# Tuning slope and linewidth of a laser with an echo

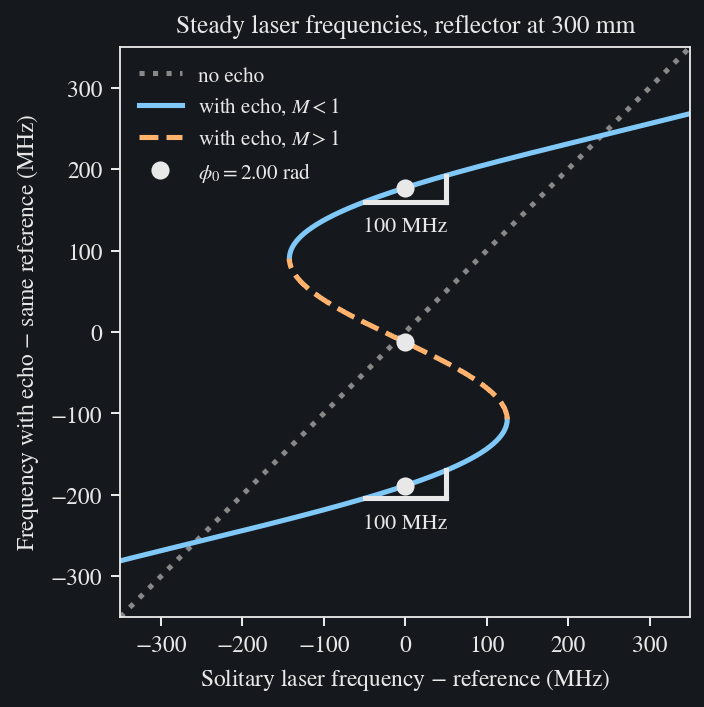

Two people can characterise the same diode laser without sharing an instrument. One sweeps the drive current and follows the laser's mean frequency. The other holds the current still and measures the spectral width of the light, for instance from its beat with a much narrower laser. When a little light returns from a distant reflector, the first measurement predicts the second.

The figure is calculated from a rate-equation model of a single-mode 1550 nm laser, with rough typical values and a returned power fraction of only $8\times10^{-6}$. The horizontal axis is the frequency the laser would have alone; the vertical axis is the frequency it has with the echo. The white points mark the steady states for one setting of $\phi_0$, the round-trip phase to the reflector at the solitary frequency.

**From slope to width**

Look at the two white triangles. Each horizontal leg is a 100 MHz change in the solitary frequency. Read the vertical leg against the left axis and divide by 100 MHz: this is the tuning slope $s$, the share of the change that survives the echo.

Spontaneous emission also pushes the solitary frequency about, at random. The echo reduces the slow part of this jitter by the same factor $s$. Linewidth, however, follows the *power* of the frequency noise, so it scales with the square:

$$\Delta\nu_{\rm echo}=s^2\,\Delta\nu_{\rm alone}.$$

The estimated solitary linewidth here is 2 MHz. With the slope from either triangle, it falls to about 0.2 MHz. The coherence length, $c/(\pi\Delta\nu)$ for a Lorentzian line, grows from roughly 50 m to 500 m. For an interferometer with long, unequal arms, that can decide whether fringes appear at all.

**No shift, yet a narrower line**

Now find the crossing of the upper blue branch with the dotted line, near the top right. There the echo leaves the laser frequency exactly where it was. A single frequency reading would give no sign of the reflector, but a short sweep would: the blue branch climbs only about a quarter as steeply as the dotted line. If the laser runs stably there, its line is about sixteen times narrower than without the echo. Linewidth is tied to the slope of the curve, not to its distance from the dotted line.

**Where the rule gives a warning**

Follow the lower blue branch to the right. It steepens, and shortly before the turning point it runs parallel to the dotted line. At that place the echo neither narrows nor broadens the line. Beyond it the line is broader than that of the solitary laser, so a growing linewidth during a sweep can announce that the branch is about to end. At the turning point itself the slope is infinite and the formula fails, because it assumes that small disturbances have small, proportional effects.

The orange dashed stretch shows a different failure. The slope at its white point is about $-0.5$, and its square would promise a line four times narrower. No such line can be observed in steady operation. The legend's $M$ is the fraction of a small trial frequency shift that the altered echo would itself impose, and $s=1/(1-M)$. A negative slope therefore means $M>1$, and such a state is unstable. Squaring discards the sign that carries this information.

A positive slope is necessary for stability but does not guarantee it. Both outer white points are stable with the pump at three times threshold; at 1.5 times threshold the upper one is not, although its slope is unchanged.

**At the bench**

Block the echo and calibrate how far the solitary frequency moves with current. Unblock it, repeat a small sweep, and take the ratio of the two frequency changes. Be quick: a temperature drift of about 40 mK carries the feedback phase through a full cycle, and the slope changes along the way. Then square the ratio and compare it with the measured narrowing. The price of the quieter laser is contained in the same number: a line narrowed ninefold needs three times the change in solitary frequency for the same small step in output frequency.